# Which energy sets each border?

An atom with a single orbital is attached to the end of a long, half-filled chain of sites. The coupling $V$ joins the atom to the end site, and the hopping $t = 2$ eV joins neighbouring sites. The binding energy $E_b$ is the energy gained on joining, calculated for this model without repulsion between electrons.

Two simple laws compete to describe it. The quadratic law is second-order perturbation theory, with $C$ independent of $V$. The surface-molecule law treats the atom and the end site as a two-site molecule, and subtracts the cost of detaching that site from the chain. Each coloured region shows where its law is within 10% of the full result.

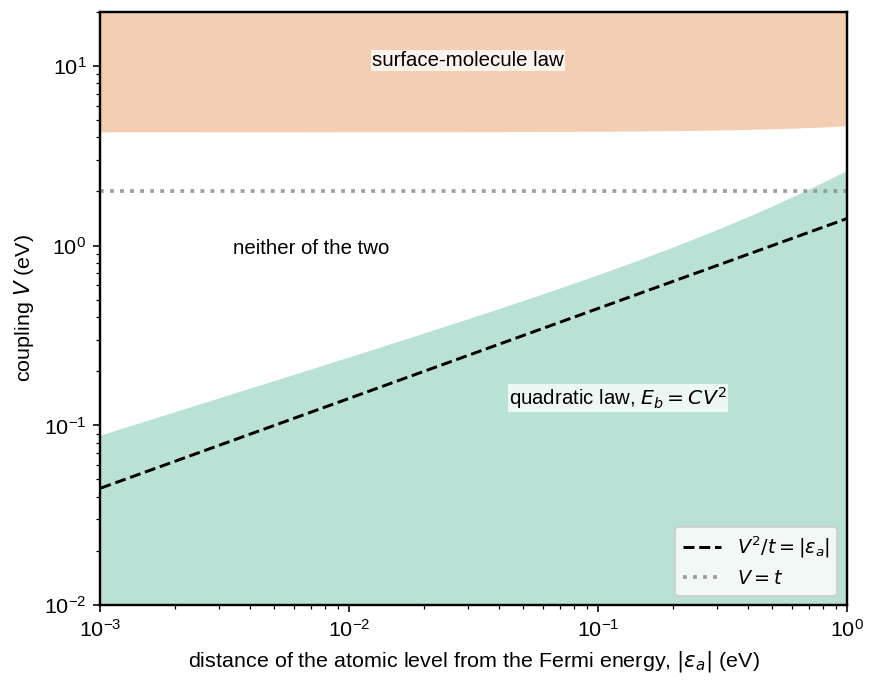

**Task.** Each coloured region ends at a border with the white one. Use the shapes of the two borders to match each with one of these conditions, up to a constant factor. One condition is left over.

- **A.** $V$ reaches $t$.
- **B.** $V$ reaches $|\varepsilon_a|$, the distance of the atomic level from the Fermi energy.
- **C.** $V^2/t$ reaches $|\varepsilon_a|$.

## Line of reasoning

**Turn conditions into slopes.** Both axes are logarithmic, so a power law is a straight line and a constant factor only shifts it up or down. From the left edge of the plot to the right, $|\varepsilon_a|$ grows by a factor of 1000. Along a border of type A, $V$ would not change. Along type B it would also grow by 1000, and along type C by $\sqrt{1000} \approx 32$.

**The orange border.** It is almost level, so it is type A. Compare its height with the dotted line to see how many times $t$ the coupling must be before the molecule picture works.

**The teal border.** Read $V$ at its two ends and divide. The ratio is about 30, which selects C and leaves B unused. The dashed line confirms it: the border keeps close company with it across the whole plot.

## The expectation to give up

Many people expect second-order perturbation theory to work whenever $V$ is much smaller than $t$. If that were enough, the teal region would have a level top, somewhere below the dotted line.

Test it at $V = 0.2$ eV, a tenth of $t$. Start at the right edge of the plot and move left at this height. You begin well inside the teal region, but you leave it before reaching the left edge. Neither $V$ nor $t$ has changed on the way. Only the atomic level has moved closer to the Fermi energy.

The reason lies in the energy denominators. The chain has filled and empty states right up to the Fermi energy, so the cheapest hop between atom and chain costs only about $|\varepsilon_a|$, however wide the band is. Meanwhile, the coupling broadens the atomic level; for $V \ll t$ its half-width is $V^2/t$. Here that is $0.2^2/2 = 0.02$ eV. Once the width clearly exceeds $|\varepsilon_a|$, the sharp level assumed by the quadratic law is no longer a good starting point.

**A finer detail.** Towards the left, the teal border pulls slightly away from the dashed line. For a level near the Fermi energy, $C$ contains a logarithm that grows as $|\varepsilon_a|$ shrinks. A 10% error in a larger logarithm takes a larger ratio of width to distance.

**What happens further left?** With the level exactly at the Fermi energy, the quadratic law has no region left at all. Weak coupling then gives

$$E_b \simeq \frac{4V^2}{\pi t}\ln\frac{2t}{V},$$

so $E_b/V^2$ keeps growing as $V$ falls. This result needs negligible electron repulsion on the atom. In a singly occupied atom, strong repulsion can make every hop costly again, and that restores a quadratic law at weak coupling.